Dear colleague,

Your Co/Ni spin valve can answer a current just above onset in two ways: its perpendicular free layer settles into a small precession cone, or it reverses. A single macrospin decides between them by the sign of one number,

$$K=1+2q+qh .$$

Stable small-angle precession requires $K<0$; for $K\ge 0$ the layer switches.

**Model and conventions**

Let $\mathbf m$ be the unit magnetization, $\mathbf z$ its initial direction and $u=\cos\theta=\mathbf m\cdot\mathbf z$. The effective uniaxial anisotropy field is $H_k$, the applied field is $H=hH_k$ along $\mathbf z$, and time is $\tau=\gamma\mu_0H_kt$ with $\gamma>0$. The fixed layer is collinear with $\mathbf z$, and I leave out temperature and field-like torque. Then

$$\frac{d\mathbf m}{d\tau}=-(u+h)\,\mathbf m\times\mathbf z+\alpha\,\mathbf m\times\frac{d\mathbf m}{d\tau}+\frac{a}{1+qu}\,\mathbf m\times(\mathbf m\times\mathbf z).$$

Here $\alpha>0$ is the damping and $a$ is proportional to the current, which is held constant. In either starting state, $a>0$ denotes the polarity that pushes $\mathbf m$ away from $\mathbf z$. I take $|q|<1$ and $h>-1$.

**Reduction to one coordinate**

Solving for $d\mathbf m/d\tau$ and taking the $z$ component gives, with $j=a/\alpha$,

$$(1+\alpha^2)\frac{du}{d\tau}=\frac{\alpha(1-u^2)}{1+qu}\,\bigl[F(u)-j\bigr],\qquad F(u)=(u+h)(1+qu).$$

The azimuth does not enter. Near $u=1$, the deviation $x=1-u$ grows at the rate $2\alpha(j-j_c)/[(1+\alpha^2)(1+q)]$, so the onset is

$$j_c=F(1)=(1+h)(1+q).$$

Since $j_c>0$, the initial state is stable without current. Put $\delta=j-j_c$. Expanding $F$ in $x$ gives

$$j-F=\delta+Kx-qx^2 .$$

A positive right-hand side means that the cone opens further.

**The two outcomes for small $\delta>0$**

*$K\ge0$.* If $q\le0$, every term is non-negative and $\delta$ is positive. If $q>0$, write the last two terms as $x(K-qx)$; since $x\le2$, the bracket is at least $K-2q=1+qh>0$. In both cases $u$ falls all the way to $-1$, and the layer switches.

*$K<0$.* Since $2+h>0$, this requires $q<0$. The torque balance $j=F$ then has the root

$$x_-=\frac{|K|-\sqrt{K^2-4|q|\delta}}{2|q|},$$

which tends to zero as $\delta/|K|$. The cone angle therefore starts as $\theta\simeq\sqrt{2\delta/|K|}$. Linearizing about the root gives the rate

$$\frac{\alpha(1-u^2)}{(1+\alpha^2)(1+qu)}\,F'(u),\qquad F'(u)=1+qh+2qu .$$

At $x_-$ the slope is $F'=-\sqrt{K^2-4|q|\delta}<0$, so the cone is stable. The spin-torque efficiency $1/(1+qu)$ falls with angle fast enough for damping to catch up.

The required asymmetry is thus $-1<q<-1/(2+h)$. At zero field this means $q<-1/2$.

**Numbers for a model spin valve**

Let the efficiency be proportional to $1/(1+\lambda\,\mathbf m\cdot\mathbf p)$, with $\mathbf p$ the fixed-layer direction and an assumed $\lambda$ = 0.6. An antiparallel start has $\mathbf z=-\mathbf p$ and $q=-\lambda$; a parallel start has $q=+\lambda$.

| Start | $q$ | $h$ | $K$ | $j_c$ | Just above onset |
|---|---|---|---|---|---|
| antiparallel | $-\lambda$ | 0.2 | −0.320 | 0.480 | precession |
| antiparallel | $-\lambda$ | −0.5 | 0.100 | 0.200 | switching |
| parallel | $+\lambda$ | 0.2 | 2.32 | 1.92 | switching |

Take the first row at 1.04 times the onset current. The closed form gives $x_-$ = 0.0689, a cone angle of 21.4°. On the cone the spin torque cancels the damping torque, and the azimuthal equation reduces to $d\phi/d\tau=u+h$. With an assumed $\mu_0H_k$ of 0.3 T and an assumed $g$-factor of 2, so that $\gamma=g\mu_B/\hbar$, the precession frequency is 9.50 GHz.

This cone survives up to the maximum of $F$, where $\delta=K^2/(4|q|)$. That is 1.09 times the onset current, at an angle of 42.8°. Above it $j>F$ at every angle, and the layer switches.

In the second row, at the same ratio to onset, $j=F$ has no real root: there is no cone on which to settle. All three rows agree with the sign of $K$.

Only the first row's curve rises as the layer tilts away from $\mathbf z$, and it first meets the line of applied current at the stable cone, 21.4° from the axis; the other two curves fall from the start and never reach the line. Plotted is the balance current $F$ divided by the onset current $j_c$ of each row, against $\theta$, with $\lambda$ = 0.6 throughout and the line at $j/j_c$ = 1.04.

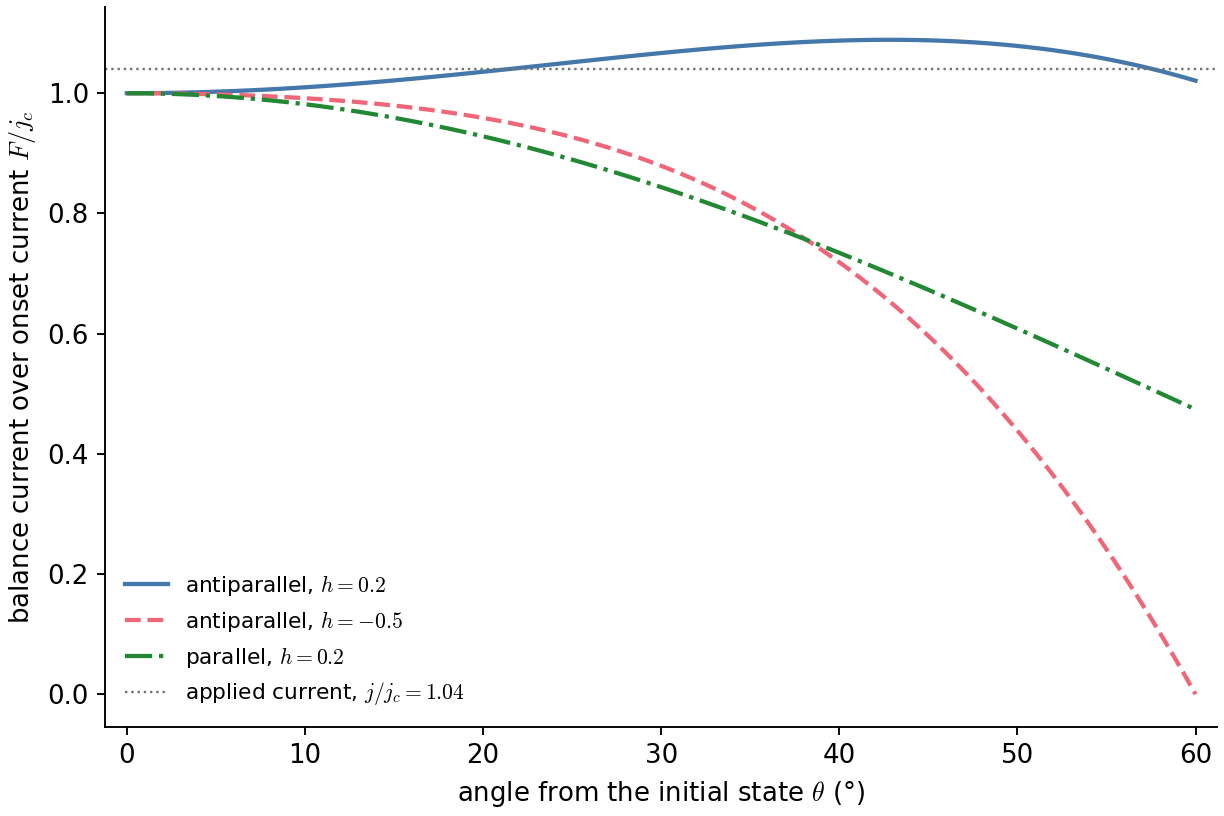

For the antiparallel start, the boundary $K=0$ lies at $h=-2+1/\lambda$, which is −0.333 here. Started afresh from the antiparallel state at each field, with the current just above the onset for that field, the model switches below this value and precesses above it. In this model, the field at which the behaviour changes gives the asymmetry directly: $\lambda=1/(2+h)$.